# Density of a polarisation-induced electron gas as a function of barrier thickness

**Conventions.** The $z$ axis points from the surface ($z=0$) through an undoped barrier of thickness $d$ to the interface ($z=d$) and on into an undoped, thick semiconductor, here called the channel layer. The static permittivities along $z$ are $\varepsilon$ (barrier) and $\varepsilon_G$ (channel layer). The elementary charge $e$ is positive. The interface carries the net polarisation charge $\sigma>0$ per area, and the gas in the channel layer has $n_s$ electrons per area. $D=\varepsilon F$ is the displacement without the built-in polarisation, whose effect is contained in the sheet charges. The conduction band edge obeys $dE_c/dz=eF$ and drops by $\Delta E_c$ on passing from the barrier to the channel layer.

The following premises hold throughout:

- The system is in equilibrium with one Fermi level, and occupations are those of zero temperature.
- The field vanishes deep in the channel layer.
- The gas fills one parabolic subband of mass $m$ and spin degeneracy 2. It is treated in the Hartree approximation, with a wave function that vanishes at the interface.

## Problem 1. Field in the barrier

Find the field in the barrier. For a free surface with no field outside, find also the density of ionised surface donors, given that the surface carries $-\sigma$ per area when all donors are neutral.

**Solution.** Beyond the gas $D=0$. The gas has charge $-en_s$, so Gauss's law gives $D(d^+)=en_s$ on the channel side of the interface. Crossing the sheet $\sigma$ towards the barrier lowers $D$ by $\sigma$:

$$F_b=\frac{en_s-\sigma}{\varepsilon}.$$

The barrier contains no charge, so $F_b$ is uniform.

With no field outside, the surface charge equals $D$ in the barrier. If $N^+$ donors per area are ionised,

$$-\sigma+eN^+=en_s-\sigma\quad\Rightarrow\quad N^+=n_s .$$

Each electron of the gas therefore leaves one ionised donor at the surface.

## Problem 2. Density for a given surface barrier

At the surface the band edge lies $e\phi_B$ above the Fermi level. Let $E_F(n_s)$ be the Fermi energy measured from the band edge of the channel layer at $z=d^+$. Express $n_s$ through $d$.

**Solution.** Measure energies from the Fermi level and follow the band edge from the surface to the channel layer:

$$e\phi_B+eF_bd-\Delta E_c=-E_F(n_s).$$

Inserting $F_b$ gives

$$\frac{e(\sigma-en_s)d}{\varepsilon}=e\phi_B+E_F(n_s)-\Delta E_c ,$$

and hence

$$n_s=\frac{\sigma}{e}-\frac{\varepsilon}{e^2d}\left[e\phi_B+E_F(n_s)-\Delta E_c\right].$$

This equation is implicit, because $E_F$ depends on $n_s$.

## Problem 3. The Fermi energy of the gas

Use the trial function $\psi(z')=\sqrt{b^3/2}\;z'e^{-bz'/2}$, with $z'=z-d\ge 0$, to find $E_F(n_s)$.

**Solution.** The function is normalised. Its kinetic energy along $z$ is

$$T=\frac{\hbar^2}{2m}\int_0^\infty\psi'^2\,dz'=\frac{\hbar^2b^2}{8m}.$$

The fraction of the gas beyond $z'$ is

$$q(z')=e^{-bz'}\left(1+bz'+\tfrac12b^2z'^2\right),$$

so the field is $F=en_sq/\varepsilon_G$. With the potential energy set to zero at the interface, its mean is, after integration by parts,

$$\langle V\rangle=\frac{e^2n_s}{\varepsilon_G}\int_0^\infty q^2\,dz'=\frac{33\,e^2n_s}{16\,\varepsilon_Gb}.$$

The field energy in the channel layer is $\int\frac12\varepsilon_GF^2dz'=\frac12n_s\langle V\rangle$. At fixed $n_s$ the barrier field and the in-plane kinetic energy do not depend on $b$. The quantity to minimise is therefore $T+\frac12\langle V\rangle$ per electron:

$$\frac{\hbar^2b}{4m}-\frac{33e^2n_s}{32\varepsilon_Gb^2}=0
\quad\Rightarrow\quad
b^3=\frac{33\,m e^2n_s}{8\hbar^2\varepsilon_G}.$$

At this $b$, $\langle V\rangle=\hbar^2b^2/2m$. The subband energy contains the full potential energy:

$$E_0=T+\langle V\rangle=\frac{5\hbar^2b^2}{8m}.$$

In the plane, $n_s=k_F^2/2\pi$, so the filled states extend $\hbar^2k_F^2/2m=\pi\hbar^2n_s/m$ above $E_0$. Together,

$$E_F(n_s)=A\,n_s^{2/3}+B\,n_s,$$

$$A=\frac{5\hbar^2}{8m}\left(\frac{33me^2}{8\hbar^2\varepsilon_G}\right)^{2/3},\qquad B=\frac{\pi\hbar^2}{m}.$$

Thus $E_F(0)=0$, and $E_F$ rises with $n_s$.

## Problem 4. Surface donors and the critical thickness

The surface has donors at a depth $E_D>\Delta E_c$ below the barrier's band edge, with a density per area larger than $\sigma/e$. At what thickness does the gas appear, and what fixes its density beyond that thickness?

**Solution.** With all donors neutral, $n_s=0$ and $F_b=-\sigma/\varepsilon$. Moving the first electron from a donor to the channel layer costs

$$E_D-\Delta E_c-\frac{e\sigma d}{\varepsilon}.$$

The cost is positive for a thin barrier and vanishes at

$$d_c=\frac{\varepsilon\,(E_D-\Delta E_c)}{e\sigma}.$$

For $d>d_c$ electrons transfer. While the donor level is partly filled, it lies at the Fermi level, so $e\phi_B=E_D$. Problem 2 then gives

$$n_s=\frac{\sigma}{e}\left(1-\frac{d_c}{d}\right)-\frac{\varepsilon}{e^2d}\,E_F(n_s).$$

Since $E_F>0$, the density stays below $\sigma/e$. The donors are therefore not exhausted, as the pinning requires.

## Problem 5. Shape of the curve

Show that the equation has one solution for each $d>d_c$ and that this solution rises with $d$. Find its behaviour just above $d_c$ and for large $d$.

**Solution.** Write the equation as $G(n_s)=0$ with

$$G(n)=E_F(n)+\frac{e^2d}{\varepsilon}n-\frac{e\sigma}{\varepsilon}(d-d_c).$$

$G$ increases with $n$ and is negative at $n=0$. At

$$n_0=\frac{\sigma}{e}\left(1-\frac{d_c}{d}\right)$$

it equals $E_F(n_0)>0$. There is thus one root, and $0<n_s<n_0$. Differentiating $G=0$ with respect to $d$ gives

$$\left(E_F'+\frac{e^2d}{\varepsilon}\right)\frac{dn_s}{dd}=\frac{e(\sigma-en_s)}{\varepsilon}>0,$$

so the density rises with thickness.

*Just above $d_c$.* Here $n_s<n_0\to0$. Dividing $G=0$ by $n_s^{2/3}$ leaves $A$ as the limit of $e\sigma(d-d_c)/(\varepsilon n_s^{2/3})$, so

$$n_s\simeq\left[\frac{e\sigma(d-d_c)}{\varepsilon A}\right]^{3/2}.$$

The curve starts with zero slope, whereas $n_0$ starts with the finite slope $\sigma/(ed_c)$.

*Large $d$.* Here $n_s\to\sigma/e$, and

$$d\left(\frac{\sigma}{e}-n_s\right)\to\frac{\varepsilon}{e^2}\left[E_D-\Delta E_c+E_F(\sigma/e)\right].$$

The Fermi energy enters at the same order, $1/d$, as $d_c$. The expression $n_0$ is thus an upper bound, and the term in $E_F$ must be kept to obtain the $1/d$ correction.

## Problem 6. AlN on GaN, barriers of 2 to 6 nm

Calculate $d_c$ and $n_s$ for an AlN barrier on GaN grown along the $c$ axis.

**Data.** The compiled bulk gaps are 6.015 eV for AlN (Feneberg 2010) and 3.44 eV for GaN (Wing 2021). The compiled static dielectric constants along $c$ are 9.21 for AlN (Feneberg 2013) and 10.4 for GaN (Ioffe Institute). The model assumes

- a conduction band share of 0.7 of the gap difference,
- a polarisation charge $\sigma/e=$ 6 × 10¹³ cm$^{-2}$,
- a donor depth $E_D=$ 3.4 eV,
- a mass $m=$ 0.2 $m_e$.

The densities below are results of this model.

**Solution.** The band offset is $\Delta E_c=$ 1.80 eV, and the critical thickness is

$d_c=$ 1.36 nm.

All the barriers considered are thicker than this. The root of $G$ between 0 and $n_0$ gives:

| $d$ (nm) | $n_0$ (cm$^{-2}$) | $E_F(n_s)$ (eV) | $n_s$ (cm$^{-2}$) |
|---|---|---|---|
| 2 | 1.93 × 10¹³ | 0.427 | 8.48 × 10¹² |
| 3 | 3.29 × 10¹³ | 0.797 | 1.94 × 10¹³ |
| 4 | 3.97 × 10¹³ | 1.02 | 2.67 × 10¹³ |
| 5 | 4.37 × 10¹³ | 1.17 | 3.19 × 10¹³ |
| 6 | 4.64 × 10¹³ | 1.27 | 3.56 × 10¹³ |

**Check at 4 nm.** The density in the table gives $b=$ 1.71 nm$^{-1}$ and $E_0=$ 0.699 eV. The filled states extend a further 0.320 eV, which gives $E_F=$ 1.02 eV. The term $\varepsilon E_F/(e^2d)$ is then 1.30 × 10¹³ cm$^{-2}$, and subtracting it from $n_0$ returns $n_s$. The potential energy drop across the barrier, $e(\sigma-en_s)d/\varepsilon=$ 2.62 eV, equals $E_D+E_F-\Delta E_c$.

The full solution $n_s$ is compared with the upper bound $n_0$ for thicknesses from just above $d_c$ to 6 nm, with $\sigma/e=$ 6 × 10¹³ cm$^{-2}$ and $E_D=$ 3.4 eV held fixed. Near $d_c$ the bound rises at once with a finite slope, whereas $n_s$ sets in with zero slope. Over the rest of the range $n_s$ stays clearly below $n_0$, and both are still below $\sigma/e$ at 6 nm.

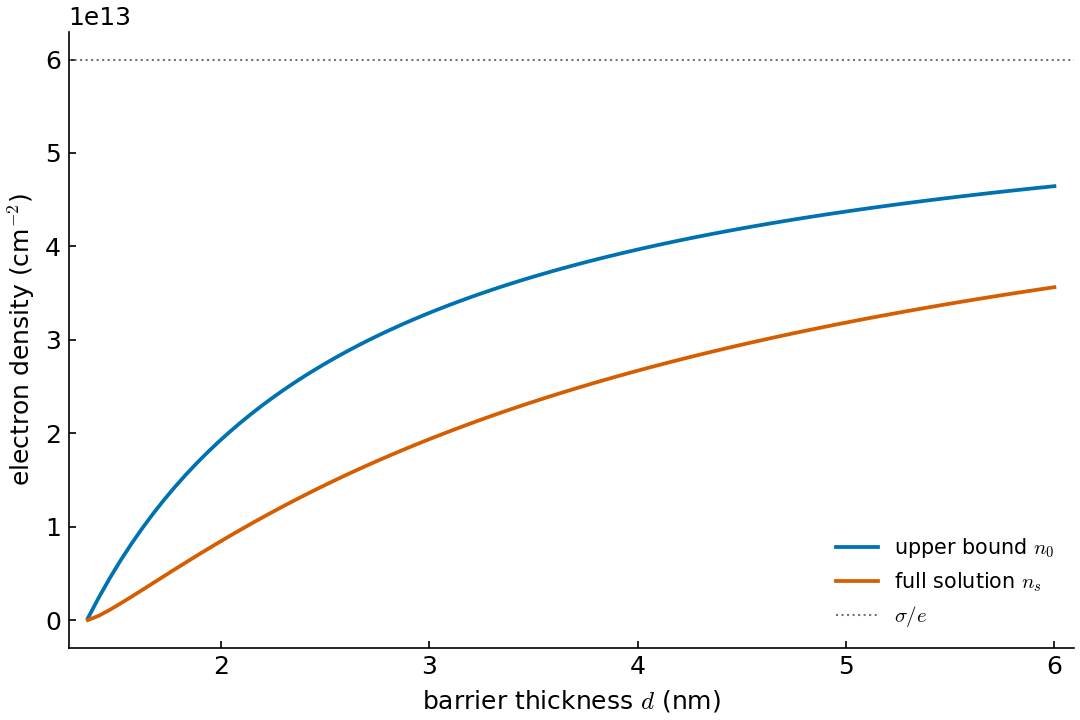

The ratio $n_0/n_s$ is 2.28 at 2 nm and 1.30 at 6 nm. In this model the density of the thinnest barrier is therefore the one most strongly reduced, relative to $n_0$, by the Fermi energy of the gas. For barriers of this range the density follows from

$$n_s=\frac{\sigma}{e}\left(1-\frac{d_c}{d}\right)-\frac{\varepsilon E_F(n_s)}{e^2d},\qquad d>d_c .$$